# Weak-coupling scaling of kinks and sign in configuration PIMC

**Problem.** A uniform gas of $N$ spin-polarised electrons has density parameter $r_s$ and reduced temperature $\theta$. Configuration path-integral Monte Carlo (CPIMC) writes its partition function as a sum over closed paths of Slater determinants, whose jumps are called kinks. Consider $r_s\to0$ at fixed $N$ and $\theta$.

- (a) Find how the weight of a path with $K$ kinks scales with $r_s$.
- (b) Find the leading behaviour of the mean number of kinks.
- (c) Find the leading departure of the average sign from unity.
- (d) Compare with the average sign of the path integral in coordinate space.
- (e) Evaluate the results for four electrons at $\theta=$ 0.5, for $r_s$ from 0.1 to 5.

## 1. Premises

**P1. System.** Hartree atomic units are used, with $k_B=1$. The electrons all have the same spin and move in a periodic cube of side $L$ with a uniform neutralising background. The ensemble is canonical, with inverse temperature $\beta$, and

$$L=\left(\frac{4\pi N}{3}\right)^{1/3}r_s,\qquad E_F=\frac12\left(\frac{6\pi^2N}{L^3}\right)^{2/3},\qquad \theta=\frac{1}{\beta E_F}. \tag{1}$$

**P2. Hamiltonian.** The orbitals are plane waves with wave vectors $2\pi\mathbf p/L$, where $\mathbf p$ is a vector of integers. The Coulomb matrix element for a transfer of wave vector $2\pi\mathbf l/L$ is $4\pi/[L^3(2\pi|\mathbf l|/L)^2]=u(\mathbf l)/(\pi L)$, with $u(\mathbf l)=1/|\mathbf l|^2$. The background removes the term $\mathbf l=0$. Hence

$$H=\frac{2\pi^2}{L^2}\,t+\frac{1}{\pi L}\,w, \tag{2}$$

$$t=\sum_{\mathbf p}|\mathbf p|^2n_{\mathbf p},\qquad w=\frac12\sum_{\mathbf p,\mathbf q}\sum_{\mathbf l\ne0}u(\mathbf l)\,c^\dagger_{\mathbf p+\mathbf l}c^\dagger_{\mathbf q-\mathbf l}c_{\mathbf q}c_{\mathbf p},$$

where $n_{\mathbf p}=c^\dagger_{\mathbf p}c_{\mathbf p}$. The interaction of each electron with its own periodic images adds a constant to $H$. This constant multiplies all path weights by the same factor, cancels from their ratios, and is dropped.

**P3. Basis.** For CPIMC the trace runs over a finite set of determinants $a,b,\dots$, and $H$ stands for its matrix in this set. The set is specified by integer vectors and is the same at every $r_s$.

**P4. Sampling.** Each path is drawn with probability proportional to the modulus of its weight. A prime marks averages and partition functions of this modulus ensemble.

## 2. Scaling of the Hamiltonian

By (1), $\beta=2L^2/[\theta(6\pi^2N)^{2/3}]$, so $\beta\propto r_s^2$ at fixed $N$ and $\theta$. The kinetic prefactor in (2) scales as $r_s^{-2}$ and the interaction prefactor as $r_s^{-1}$. Multiplying (2) by $\beta$ gives

$$\beta H=\kappa\,t+\gamma\,w, \tag{3}$$

$$\kappa=\frac{2\pi^2\beta}{L^2}=\frac1\theta\left(\frac{4\pi}{3N}\right)^{2/3},\qquad \gamma=\frac{\beta}{\pi L}=g\,r_s,\qquad g=\frac{2}{3\pi^2\theta N^{1/3}}. \tag{4}$$

The operators $t$ and $w$ contain no length, and $\kappa$ does not depend on $r_s$. The whole dependence of $\beta H$ on the density is therefore carried by $\gamma$, which is linear in $r_s$.

## 3. Diagonal and off-diagonal parts

Write a determinant as an ordered list, $|\mathbf p_1,\dots,\mathbf p_N\rangle=c^\dagger_{\mathbf p_1}\cdots c^\dagger_{\mathbf p_N}|\text{vac}\rangle$. Interchanging two entries changes its sign. The operator $t$ is diagonal, with eigenvalue $t_a=\sum_i|\mathbf p_i|^2$. The operator $w$ moves at most two electrons and conserves the total momentum, which leaves three cases.

*Equal determinants.* A term with $\mathbf l\ne0$ returns a determinant to itself if the two electrons trade orbitals, $\mathbf l=\mathbf q-\mathbf p$. Restoring the order of the operators costs a minus sign, so

$$w_{aa}=-\sum_{i<j}u(\mathbf p_i-\mathbf p_j). \tag{5}$$

*One orbital different.* The two determinants have different total momenta, and the element vanishes.

*Two orbitals different.* Order the lists so that they agree except at two positions, which hold $(\mathbf p,\mathbf q)$ in $a$ and $(\mathbf p',\mathbf q')$ in $b$, with $\mathbf p+\mathbf q=\mathbf p'+\mathbf q'$. Four terms of $w$ connect them. Two equal terms send $\mathbf p\to\mathbf p'$ and $\mathbf q\to\mathbf q'$. Two equal terms send $\mathbf p\to\mathbf q'$ and $\mathbf q\to\mathbf p'$, and these need one interchange. The doubling cancels the factor $1/2$, so

$$y_{ab}\equiv w_{ab}=u(\mathbf p-\mathbf p')-u(\mathbf p-\mathbf q'). \tag{6}$$

For another ordering of the lists, (6) is multiplied by the signs of the reordering permutations.

Set $y_{aa}=0$ and split $H=D+Y$ into its diagonal and off-diagonal parts. Then $Y=y/(\pi L)\propto1/r_s$, and

$$\beta Y=\gamma\,y,\qquad d_a\equiv\beta D_{aa}=\kappa\,t_a+\gamma\,w_{aa}. \tag{7}$$

The matrix $y$ is real, symmetric and independent of $r_s$. Below, $d$ is the diagonal matrix with entries $d_a$.

## 4. Part (a): the weight of a path

### The expansion

Let $s=\tau/\beta$ be the scaled imaginary time, and define $V(s)=e^{sd}e^{-s(d+\gamma y)}$. Differentiation gives

$$\frac{dV}{ds}=-\gamma\,e^{sd}\,y\,e^{-sd}\,V(s),\qquad V(0)=1.$$

Integrate this equation and substitute it into itself repeatedly. The $K$-th term contains $K$ factors of $y$ at ordered times. Insert the result in $Z=\operatorname{Tr}[e^{-d}V(1)]$ and write out the matrix products:

$$Z=\sum_{K=0}^\infty Z_K,\qquad Z_K=\sum_{a_0,\dots,a_{K-1}}\int_{0<s_1<\dots<s_K<1}W\,ds_1\cdots ds_K,$$

$$W=(-\gamma)^K\,y_{a_0a_1}y_{a_1a_2}\cdots y_{a_{K-1}a_0}\,\exp\Big[-\sum_{i=0}^{K}(s_{i+1}-s_i)\,d_{a_i}\Big]. \tag{8}$$

Here $s_0=0$, $s_{K+1}=1$ and $a_K=a_0$, and the term without kinks is $Z_0=\sum_ae^{-d_a}$. A path stays in determinant $a_i$ between $s_i$ and $s_{i+1}$, and each factor of $y$ is a kink.

Hold the determinants and the scaled times fixed. The product of the $y$ elements does not depend on $r_s$. By (7), the exponential is its ideal-gas value times $1+O(r_s)$. Therefore

$$\boxed{W\propto r_s^K\,[1+O(r_s)].} \tag{9}$$

Each kink supplies a matrix element $Y\propto1/r_s$ and a time element $d\tau=\beta\,ds\propto r_s^2$, and so one net power of $r_s$.

### Cyclic form of the time integral

For $K\ge1$ introduce the residence times $x_0=s_1+1-s_K$ and $x_i=s_{i+1}-s_i$ for $1\le i\le K-1$. They sum to 1. At fixed residence times, $s_1$ runs freely from 0 to $x_0$, and its integral gives a factor $x_0$. The product of the $y$ elements is unchanged by a cyclic relabelling of the determinants. Under the sum over determinants, $x_0$ can thus be replaced by the mean of all the $x_i$, which is $1/K$:

$$Z_K=\frac{(-\gamma)^K}{K}\sum_{a_0,\dots,a_{K-1}}y_{a_0a_1}\cdots y_{a_{K-1}a_0}\,J_K(d_{a_0},\dots,d_{a_{K-1}}), \tag{10}$$

$$J_K=\int_{x_i\ge0}\delta\Big(1-\sum_ix_i\Big)\exp\Big(-\sum_ix_id_{a_i}\Big)\,d^Kx.$$

The function $J_K$ is positive, smooth and symmetric in its arguments.

### The modulus ensemble and the remainder

Let $|y|$ be the matrix with entries $|y_{ab}|$. Taking the modulus of (8) replaces $-y$ by $|y|$. The moduli therefore sum to the expansion of another trace, and the average sign $S$ is a ratio of two traces:

$$Z'=\sum_KZ'_K=\operatorname{Tr}e^{-(d-\gamma|y|)},\qquad S=\langle\operatorname{sgn}W\rangle'=\frac{Z}{Z'}. \tag{11}$$

To order the sums in powers of $r_s$, the total weight of the paths with many kinks must be bounded. Convexity of the exponential gives $\exp(-\sum_ix_id_{a_i})\le\sum_ix_ie^{-d_{a_i}}$. The domain of $J_K$ has measure $1/(K-1)!$ and each $x_i$ has mean $1/K$ on it, so $J_K\le\sum_ie^{-d_{a_i}}/K!$. In the modulus version of (10) the $K$ terms of this sum contribute equally, which cancels the factor $1/K$.

Let $\eta=\max_a\sum_b|y_{ab}|$, which is finite by P3 and independent of $r_s$. No row sum of $|y|^K$ exceeds $\eta^K$, and hence

$$|Z_K|\le Z'_K\le\frac{\gamma^K}{K!}\sum_ae^{-d_a}\big(|y|^K\big)_{aa}\le Z_0\,\frac{(\gamma\eta)^K}{K!}. \tag{12}$$

The series converge absolutely at every $r_s$. All paths with $M$ or more kinks together contribute $O(r_s^M)$ relative to $Z_0$. The same holds when each path is counted with an extra factor $K$.

## 5. Signs of the paths with few kinks

**No kink.** The weight $e^{-d_a}$ is positive.

**One kink.** A closed path would need $y_{aa}$, which is zero. Thus $Z_1=Z'_1=0$.

**Two kinks.** The path $a\to b\to a$ carries $(-\gamma)^2y_{ab}y_{ba}=\gamma^2y_{ab}^2$, which cannot be negative. Each unordered pair occurs twice in (10), so

$$Z_2=Z'_2=\gamma^2\sum_{a<b}y_{ab}^2\,J_2(d_a,d_b). \tag{13}$$

**Three kinks.** The three determinants are distinct, because $y$ has no diagonal. Call them a triangle and put $\Pi_{abc}=y_{ab}y_{bc}y_{ca}$. Each determinant occurs twice in this product, so $\Pi_{abc}$ is independent of the signs chosen for the determinants. Because of the factor $(-\gamma)^3$, the path is negative when $\Pi_{abc}>0$. Each triangle occurs in six orders in (10), where the prefactor is $1/3$. The summed modulus of the negative three-kink paths is therefore

$$Z_3^-=2\gamma^3\sum_{\substack{a<b<c\\ \Pi_{abc}>0}}\Pi_{abc}\,J_3(d_a,d_b,d_c). \tag{14}$$

**A negative path exists.** With the Cartesian unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ and $N=4$, take

$$a=|\mathbf 0,\mathbf e_1,\mathbf e_2,\mathbf e_3\rangle,\quad b=|-\mathbf e_1,\mathbf e_1,\mathbf e_1+\mathbf e_2,\mathbf e_3\rangle,\quad c=|-\mathbf e_1,\mathbf e_1,\mathbf e_2,\mathbf e_1+\mathbf e_3\rangle.$$

All three have the same total momentum, and any two of the lists differ at two positions. Equation (6) gives

$$y_{ab}=u(\mathbf e_1)-u(\mathbf e_1+\mathbf e_2)=\tfrac12,\qquad y_{ac}=u(\mathbf e_1)-u(\mathbf e_1+\mathbf e_3)=\tfrac12,$$

$$y_{bc}=u(\mathbf e_1)-u(\mathbf e_2-\mathbf e_3)=\tfrac12.$$

So $\Pi_{abc}=1/8>0$. All terms of (14) are positive, and hence $Z_3^->0$ in every basis that contains these three determinants. For $N>4$, appending the same further orbitals to all three lists leaves the three elements unchanged.

## 6. Part (b): the mean number of kinks

Replace $y$ by $\lambda y$, leaving $d$ unchanged. By (8), $Z_K$ becomes $\lambda^KZ_K$, so differentiating with respect to $\lambda$ counts the kinks. By cyclic invariance of the trace, the same derivative is

$$\frac{\partial}{\partial\lambda}\operatorname{Tr}e^{-(d+\lambda\gamma y)}=-\gamma\operatorname{Tr}\big[y\,e^{-(d+\lambda\gamma y)}\big].$$

Set $\lambda=1$, divide by $Z$ and use $\gamma y=\beta Y$. The mean taken with the signed weights is

$$\langle K\rangle\equiv\frac{\sum_KKZ_K}{Z}=\frac{\partial\ln Z}{\partial\lambda}\bigg|_{\lambda=1}=-\beta\langle Y\rangle, \tag{15}$$

where $\langle Y\rangle=\operatorname{Tr}(Ye^{-\beta H})/Z$. The same steps applied to (11) give the mean number of kinks in the sampled paths:

$$\langle K\rangle'=\frac{\partial\ln Z'}{\partial\lambda}\bigg|_{\lambda=1}=\frac{\gamma}{Z'}\operatorname{Tr}\big[|y|\,e^{-(d-\gamma|y|)}\big]. \tag{16}$$

Since the one-kink term vanishes, both numerators $\sum_KKZ_K$ and $\sum_KKZ'_K$ begin with $2Z_2$. By (12), the remaining terms are $O(r_s^3)$ relative to $Z_0$, and both denominators equal $Z_0[1+O(r_s^2)]$. Replacing $d_a$ by $\kappa t_a$ in $Z_2/Z_0$ changes this ratio by a factor $1+O(r_s)$. With $z_0=\sum_ae^{-\kappa t_a}$, equation (13) then yields

$$\boxed{\langle K\rangle=c_2r_s^2+O(r_s^3),\qquad\langle K\rangle'=c_2r_s^2+O(r_s^3),} \tag{17}$$

$$c_2=\frac{2g^2}{z_0}\sum_{a<b}y_{ab}^2\,J_2(\kappa t_a,\kappa t_b). \tag{18}$$

The coefficient $c_2$ is positive as soon as one element of $y$ is nonzero.

Although the matrix $\beta Y$ is of first order in $r_s$, its mean is of second order, because a single kink cannot close a path. From (1), $1/\beta=\tfrac12\theta(9\pi/2)^{2/3}r_s^{-2}$. Equations (15) and (17) then show that $\langle Y\rangle$ tends to the finite negative value $-\tfrac12c_2\theta(9\pi/2)^{2/3}$ as $r_s\to0$.

## 7. Part (c): the average sign

Let $Z^+$ and $Z^-$ be the summed moduli of all positive and all negative paths. Then $Z=Z^+-Z^-$ and $Z'=Z^++Z^-$, so

$$1-S=\frac{2Z^-}{Z'}.$$

Section 5 shows that no path with fewer than three kinks is negative. By (12), $Z^-/Z_0=Z_3^-/Z_0+O(r_s^4)$. Insert (14), use $Z'=Z_0[1+O(r_s^2)]$, and again replace $d_a$ by $\kappa t_a$ in the leading term:

$$\boxed{1-S=c_3r_s^3+O(r_s^4),} \tag{19}$$

$$c_3=\frac{4g^3}{z_0}\sum_{\substack{a<b<c\\ \Pi_{abc}>0}}\Pi_{abc}\,J_3(\kappa t_a,\kappa t_b,\kappa t_c). \tag{20}$$

The coefficient $c_3$ is positive if the basis contains a triangle with $\Pi_{abc}>0$, such as the one in Section 5. Equations (17) and (19) hold under P1 to P4, for $r_s\to0$ at fixed $N$, $\theta$ and basis. Three consequences follow.

First, eliminating $r_s$ gives $1-S\simeq c_3(\langle K\rangle'/c_2)^{3/2}$. The fraction of negative paths thus vanishes faster than the mean number of kinks.

Second, the replacement $y\to\lambda y$ multiplies $c_3$ by $\lambda^3$. Subtracting (15) from (16) therefore gives

$$\langle K\rangle'-\langle K\rangle=-\frac{\partial\ln S}{\partial\lambda}\bigg|_{\lambda=1}=3c_3r_s^3+O(r_s^4). \tag{21}$$

Third, the sign has a lower bound at every $r_s$. Jensen's inequality, applied in the eigenbasis of $H$, gives $\langle a|e^{-\beta H}|a\rangle\ge e^{-d_a}$, so $Z\ge Z_0$. Summing (12) gives $Z'\le Z_0e^{\gamma\eta}$. Together they imply $S\ge e^{-\eta gr_s}$.

## 8. Part (d): coordinate space

In this part P3 is replaced by the complete plane-wave basis, imaginary time is continuous, and $N\ge2$. By the Feynman–Kac formula, each path of distinguishable particles in coordinate space has a positive weight. A fermion path closes up to a permutation of the particles, and its sign is the sign of that permutation. Taking the modulus removes this sign and gives the partition function of spinless bosons with the same Hamiltonian. The average sign is therefore

$$S_R=\frac{Z_F}{Z_B}, \tag{22}$$

where F and B denote fermions and bosons. The scaling (3) holds for both.

At $\gamma=0$, a permutation cycle of length $\ell$ contributes the one-particle partition function at inverse temperature $\ell\beta$,

$$\zeta_\ell=\Big(\sum_{n=-\infty}^{\infty}e^{-\ell\kappa n^2}\Big)^3.$$

These factors are positive and independent of $r_s$. Odd permutations thus keep a finite share of the weight as $r_s\to0$, and $S_R(0)<1$. For $N=4$ the 24 permutations comprise the identity, six transpositions, three double transpositions, eight three-cycles and six four-cycles. The transpositions and four-cycles are odd, so

$$S_R(0)=\frac{\zeta_1^4-6\zeta_1^2\zeta_2+3\zeta_2^2+8\zeta_1\zeta_3-6\zeta_4}{\zeta_1^4+6\zeta_1^2\zeta_2+3\zeta_2^2+8\zeta_1\zeta_3+6\zeta_4}. \tag{23}$$

The initial slope follows from first-order perturbation theory, $\partial\ln Z/\partial\gamma=-\langle w\rangle_0$ at $\gamma=0$, where the subscript 0 denotes the ideal gas. This average involves the diagonal elements of $w$. For fermions they are given by (5). For bosons the same exchange term appears with a plus sign, since the operators commute. Two bosons in one orbital add nothing to the diagonal, because that term has $\mathbf l=0$. Hence

$$\frac{d\ln S_R}{dr_s}\bigg|_{r_s=0}=\frac g2\sum_{\mathbf p\ne\mathbf q}u(\mathbf p-\mathbf q)\Big[\langle n_{\mathbf p}n_{\mathbf q}\rangle_{0,F}+\langle n_{\mathbf p}n_{\mathbf q}\rangle_{0,B}\Big]>0. \tag{24}$$

The sum is finite, since $u\le1$ and $\sum_{\mathbf p\ne\mathbf q}n_{\mathbf p}n_{\mathbf q}\le N(N-1)$.

At weak coupling the coordinate-space sign thus starts below 1 and rises linearly with $r_s$. In a fixed finite basis (P3) that contains a triangle with $\Pi_{abc}>0$, the CPIMC sign has the opposite trend: by (19) and (20), it starts at 1 and falls by $c_3r_s^3$ to leading order, with $c_3>0$.

## 9. Part (e): four electrons

For $N=4$ and $\theta=$ 0.5, equation (4) gives $\kappa=$ 2.062 and $g=$ 0.08510.

### The model basis

As an assumed model, take all determinants with total momentum $\sum_i\mathbf p_i=(1,1,1)$ and with $t_a$ at most 5. The CPIMC numbers below belong to this model.

An integer and its square have the same parity, so $t_a$ is odd in this sector. The value $t_a=3$ belongs to the single determinant $G=|\mathbf 0,\mathbf e_1,\mathbf e_2,\mathbf e_3\rangle$. For $t_a=5$ the four values of $|\mathbf p|^2$ must be $(0,1,1,3)$, $(0,1,2,2)$ or $(1,1,1,2)$. Let $(i,j,k)$ be a permutation of $(1,2,3)$ with sign $\sigma$. Imposing the total momentum on the three patterns leaves

$$A_i=|\mathbf 0,\mathbf e_i,-\mathbf e_i,\mathbf e_1+\mathbf e_2+\mathbf e_3\rangle,\qquad B_i=\sigma\,|\mathbf 0,-\mathbf e_i,\mathbf e_i+\mathbf e_j,\mathbf e_i+\mathbf e_k\rangle,$$

$$C_{ij}=\sigma\,|\mathbf 0,\mathbf e_i,\mathbf e_i+\mathbf e_j,\mathbf e_k-\mathbf e_i\rangle,\qquad Q_{ij}=\sigma\,|-\mathbf e_i,\mathbf e_i,\mathbf e_i+\mathbf e_j,\mathbf e_k\rangle.$$

These families have 3, 3, 6 and 6 members, so the basis has 19 determinants. Equation (5) gives $-w_{aa}=$ 4.500, 3.250, 2.900, 3.367 and 2.783 for $G$, $A$, $B$, $C$ and $Q$ respectively. Equation (6) gives the following nonzero elements.

| Pair | $y_{ab}$ |
|---|---|
| $G,\ C_{ij}$ | $1-1/3=2/3$ |
| $G,\ Q_{ij}$ | $1-1/2=1/2$ |
| $A_i,\ C_{ij}$ | $\sigma(1/5-1)=-4\sigma/5$ |
| $A_i,\ Q_{ij}$ | $-\sigma(1/2-1)=\sigma/2$ |
| $B_i,\ B_j$ | $-(1/2-1/3)=-1/6$ |
| $B_i,\ C_{ij}$ | $1/4-1=-3/4$ |
| $B_i,\ C_{ji}$ | $-(1/2-1/3)=-1/6$ |
| $C_{ij},\ C_{ik}$ | $-(1/2-1/4)=-1/4$ |
| $C_{ij},\ C_{ji}$ | $-(1/2-1/3)=-1/6$ |
| $Q_{ij},\ Q_{ik}$ | $1-1/2=1/2$ |
| $Q_{ij},\ Q_{kj}$ | $1/2-1/3=1/6$ |

Every other pair either differs in more than two orbitals or has equal direct and exchange terms in (6).

### The coefficients

Measure $\kappa t_a$ from its value for $G$, which removes a common factor from all weights. The other 18 determinants then lie at $\Delta=2\kappa$, and $z_0=1+18e^{-\Delta}$. Integrating over the total time $x$ spent in the upper level gives

$$J_2(0,\Delta)=\int_0^1e^{-\Delta x}dx=\frac{1-e^{-\Delta}}{\Delta},\qquad J_2(\Delta,\Delta)=e^{-\Delta},$$

$$J_3(0,\Delta,\Delta)=\int_0^1x\,e^{-\Delta x}dx=\frac{1-(1+\Delta)e^{-\Delta}}{\Delta^2},\qquad J_3(\Delta,\Delta,\Delta)=\frac{e^{-\Delta}}{2}.$$

The sum of $y_{ab}^2$ over the pairs containing $G$ is $6(2/3)^2+6(1/2)^2=25/6$. Over the remaining pairs it is $\Sigma=$ 10.069.

The table contains three families of triangles with $\Pi>0$, each with three members. They are $(G,Q_{ij},Q_{ik})$ with $\Pi=1/8$, $(G,Q_{ij},Q_{kj})$ with $\Pi=1/24$, and $(A_i,C_{ij},C_{ik})$ with $\Pi=4/25$. The first two families sum to $1/2$ and the third to $12/25$. The other triangles, of types $GCC$, $AQQ$, $BBB$, $BBC$ and $BCC$, have $\Pi<0$ and give positive paths. Equations (18) and (20) become

$$c_2=\frac{2g^2}{z_0}\left[\frac{25}{6}\,\frac{1-e^{-\Delta}}{\Delta}+\Sigma\,e^{-\Delta}\right],\qquad c_3=\frac{4g^3}{z_0}\left[\frac{1-(1+\Delta)e^{-\Delta}}{2\Delta^2}+\frac{6}{25}\,e^{-\Delta}\right].$$

With $\Delta=$ 4.125 and $z_0=$ 1.291, the results are $c_2=$ 0.0130 and $c_3=$ 5.89 × 10⁻⁵.

### Comparison with the sum over all paths

Diagonalising the $19\times19$ matrices $d+\lambda\gamma y$ and $d-\lambda\gamma|y|$ gives $Z$ and $Z'$ to all orders in the number of kinks. The sign follows from (11), and the kink numbers follow from the derivatives in (15) and (16).

| $r_s$ | $\langle K\rangle$ | $\langle K\rangle'$ | $1-S$ | $\langle K\rangle'/(c_2r_s^2)$ | $(1-S)/(c_3r_s^3)$ |
|---|---|---|---|---|---|
| 0.1 | 1.297 × 10⁻⁴ | 1.298 × 10⁻⁴ | 5.90 × 10⁻⁸ | 1.000 | 1.003 |
| 0.2 | 5.181 × 10⁻⁴ | 5.195 × 10⁻⁴ | 4.73 × 10⁻⁷ | 1.001 | 1.005 |
| 0.5 | 0.003227 | 0.003250 | 7.45 × 10⁻⁶ | 1.002 | 1.012 |
| 1 | 0.01283 | 0.01301 | 6.01 × 10⁻⁵ | 1.002 | 1.021 |
| 2 | 0.05047 | 0.05198 | 4.86 × 10⁻⁴ | 1.001 | 1.032 |
| 5 | 0.2938 | 0.3168 | 0.00738 | 0.976 | 1.002 |

At $r_s=$ 0.1 the leading terms of (17) and (19) reproduce the full sums to better than one per cent. Between the first two rows the logarithmic slopes with respect to $r_s$ are 2.001 for $\langle K\rangle'$ and 3.004 for $1-S$, against the limiting values 2 and 3. In the first row $(\langle K\rangle'-\langle K\rangle)/(1-S)=$ 3.01, against the limit 3 required by (19) and (21).

How far in $r_s$ do the leading terms remain accurate? The figure shows $\langle K\rangle'$ and $1-S$, summed over all paths of the model with $N=4$ and $\theta=$ 0.5, together with $c_2r_s^2$ and $c_3r_s^3$, which are straight lines of slopes 2 and 3 on the logarithmic axes. The full sums stay within a few per cent of these lines up to $r_s=$ 5, and $1-S$ lies far below the mean number of kinks throughout.

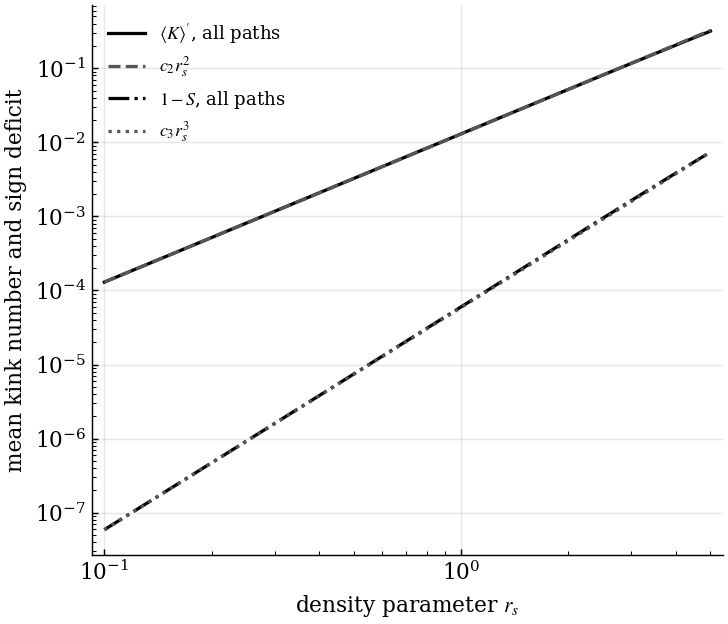

For the same $N$ and $\theta$, with the complete basis and all total momenta, (23) gives the coordinate-space sign $S_R(0)=$ 0.0464, from which it initially rises according to (24). The CPIMC sign of the model starts at 1 and decreases from row to row, reaching $S=$ 0.9926 at $r_s=$ 5.